# Critical stiffness of a soft polishing pad

A soft poromeric pad is bonded to a platen moving at constant speed $V_d$. Its upper face slips at speed $V=\dot u>0$ past a fixed silicon wafer, taken as rigid. The total load $N$ and contact area $A$ are constant, the contact slips uniformly, and inertia is left out. Friction obeys

$$\mu=\mu_0+a\ln\frac{V}{V_0}+b\ln\frac{V_0\theta}{D},\qquad \dot\theta=1-\frac{V\theta}{D},$$

with state variable $\theta$, reference speed $V_0$ and $a,b,D>0$.

The wafer diameter is 300 mm and the pressure $p=N/A$ is 20 kPa. The model pad has assumed shear modulus $G$ = 0.1 MPa, thickness $h$ = 1 mm, $a$ = 0.01, $b$ = 0.02 and $D$ = 1 µm. In uniform simple shear its stiffness per area is $k_A=G/h$.

## Wrong attempt

**This attempt is wrong.** It balances the pad's shear against friction as

$$k_A(V_dt-u)=N\mu .$$

Linearising about steady sliding then gives the threshold $k_{A,c}=N(b-a)/D$. In SI units, $k_A$ has the value 1.00 × 10⁸ and the threshold 1.41 × 10⁷. The attempt concludes that polishing is stable.

## Symptom

In newtons and millimetres, the same two quantities become 0.100 and 1.41 × 10⁴. Now the stiffness lies below the threshold, and the verdict flips to unstable. A change of units cannot alter stability: the attempt compares N/m³ with N/m.

## Faulty line

The faulty line is the force balance. Its left side is a stress, its right side a force. The total stiffness $K=k_AA$ belongs with $N$; the stiffness per area $k_A$ belongs with $p$.

## Mended derivation

The correct balance is $K(V_dt-u)=N\mu$. Its time derivative is

$$K(V_d-V)=N\dot\mu .$$

Steady sliding has $V=V_d$ and $\theta=D/V_d$. Set $V=V_de^x$, $\theta=(D/V_d)e^y$, $\tau=V_dt/D$ and $\kappa=KD/N$. With primes for $d/d\tau$,

$$y'=e^{-y}-e^x,\qquad ax'+by'=\kappa(1-e^x).$$

To first order in $x$ and $y$,

$$x'=\frac{(b-\kappa)x+by}{a},\qquad y'=-x-y .$$

Solutions proportional to $e^{s\tau}$ require

$$s^2+\frac{\kappa+a-b}{a}\,s+\frac{\kappa}{a}=0 .$$

For $K>0$ the product of the roots, $\kappa/a$, is positive. Both roots therefore have negative real parts if $\kappa>b-a$, and positive real parts if $\kappa<b-a$. Steady sliding is thus linearly unstable when

$$\boxed{K<K_c=\frac{N(b-a)}{D}}\qquad\text{or, per area,}\qquad k_A<\frac{p(b-a)}{D}.$$

If $a\ge b$, every $K>0$ gives linear stability. If $b>a$ and $K=K_c$, the roots are $s=\pm i\sqrt{(b-a)/a}$, so the linear motion neither grows nor decays.

## Size of the error

| Quantity | Pad | Threshold |
|---|---:|---:|
| Total stiffness (N/m) | 7.07 × 10⁶ | 1.41 × 10⁷ |
| Stiffness per area (N/m³) | 1.00 × 10⁸ | 2.00 × 10⁸ |

Both rows give $K/K_c$ = 0.500, so the model pad is unstable. The attempt's SI threshold is too low by a factor of 14.1, the number of wafer areas in one square metre. In millimetres it is too high by a factor of 7.07 × 10⁴, the wafer area in square millimetres.

The greatest thickness for stable sliding falls as the pressure rises. The curve is the limit $h_c=GD/[p(b-a)]$, from $G/h=p(b-a)/D$, with $G$ = 0.1 MPa, $a$ = 0.01, $b$ = 0.02 and $D$ = 1 µm held fixed; pads above it are unstable. The model pad, 1 mm thick, lies above the limit of 0.500 mm at its pressure of 20 kPa.

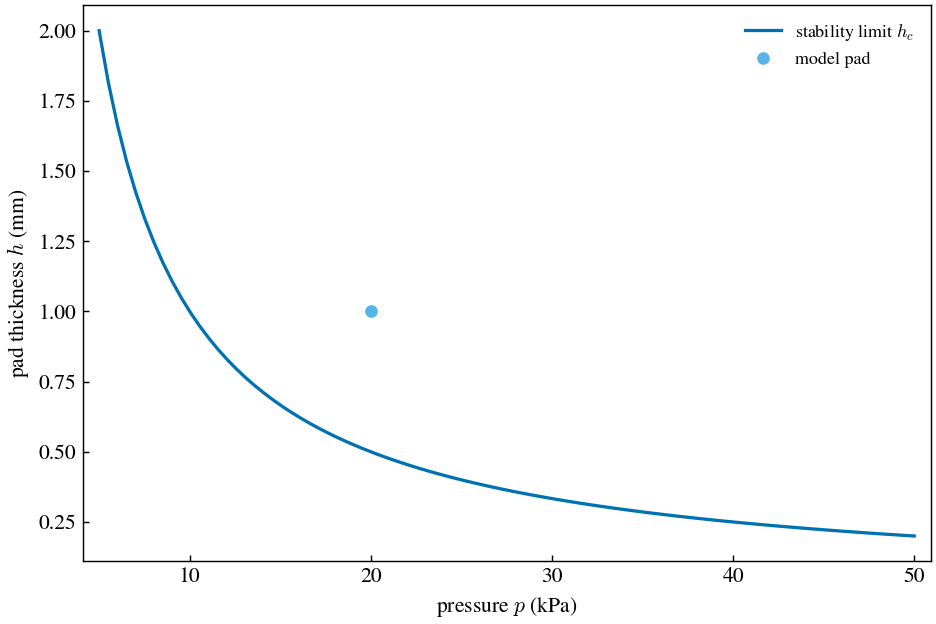

